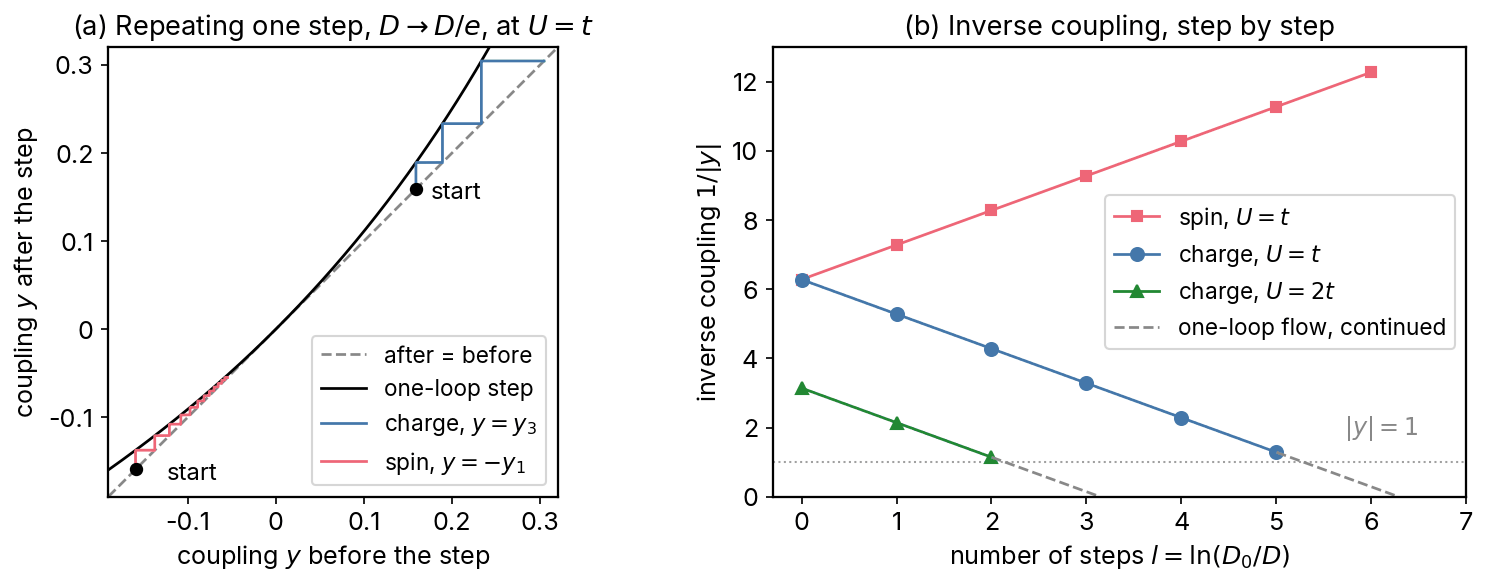

**Panel (a), the origin.** The system is a half-filled Hubbard chain: one electron per site, hopping $t$, weak on-site repulsion $U$. One step lowers the energy cutoff $D$ by a factor $e$ and asks what coupling $y$ then describes the remaining electrons. The black curve touches the dashed diagonal here without crossing it. To first order a step changes nothing: the coupling is *marginal*, and its fate rests on the curvature.

**Panel (a), the space between curve and diagonal.** Check which side of the diagonal the black curve takes, left and right of zero. Every step therefore pushes $y$ in the same direction along the axis. For a positive coupling that means growth; for a negative one, decay.

**Panel (a), the two black dots.** Repulsion supplies both signs at once, with equal magnitude $U/2\pi t$. The blue staircase follows umklapp scattering, $y_3$, which acts on charge. The salmon one follows backscattering, $-y_1$, which acts on spin. Count the blue risers: that many steps nearly double the charge coupling, while the same number takes only about a third off the spin coupling.

**Panel (b), the blue line.** Plotted as $1/|y|$, the uneven stairs become evenly spaced points. Compare the line's height at $l=0$ with the place where its dashed continuation meets the horizontal axis. The two numbers agree, because each step subtracts exactly one from $1/y$. The inverse of the starting coupling is thus a countdown, $l^*=2\pi t/U$ steps long.

**Panel (b), the dotted line.** The step rule keeps only second order in $y$, so it loses its authority around here. The runaway signals a charge gap without proving one; the exact solution of the model confirms the gap for every $U>0$.

**Panel (b), the green line's landing point.** Doubling $U$ halves the countdown. Steps count logarithms of energy, so the landing points of green and blue, $\pi$ apart, imply gaps differing by $e^{\pi}\approx 23$. The exact gaps, $0.1728t$ and $0.00503t$, differ by a factor of 34. Most of the excess is a factor $\sqrt2$: the weak-coupling gap also carries a prefactor $\sqrt U$, which this flow cannot fix. The exponential dependence on $1/U$ is already in the countdown.

**Panel (b), the last salmon square.** The spin line climbs with the opposite slope and never meets the axis, in keeping with spin excitations that stay gapless. But look how far it has come: six steps lower the cutoff by $e^6\approx 400$, and the inverse coupling has only about doubled. A marginal coupling that dies does so logarithmically, so even long finite chains still show its trace in their spin excitation energies.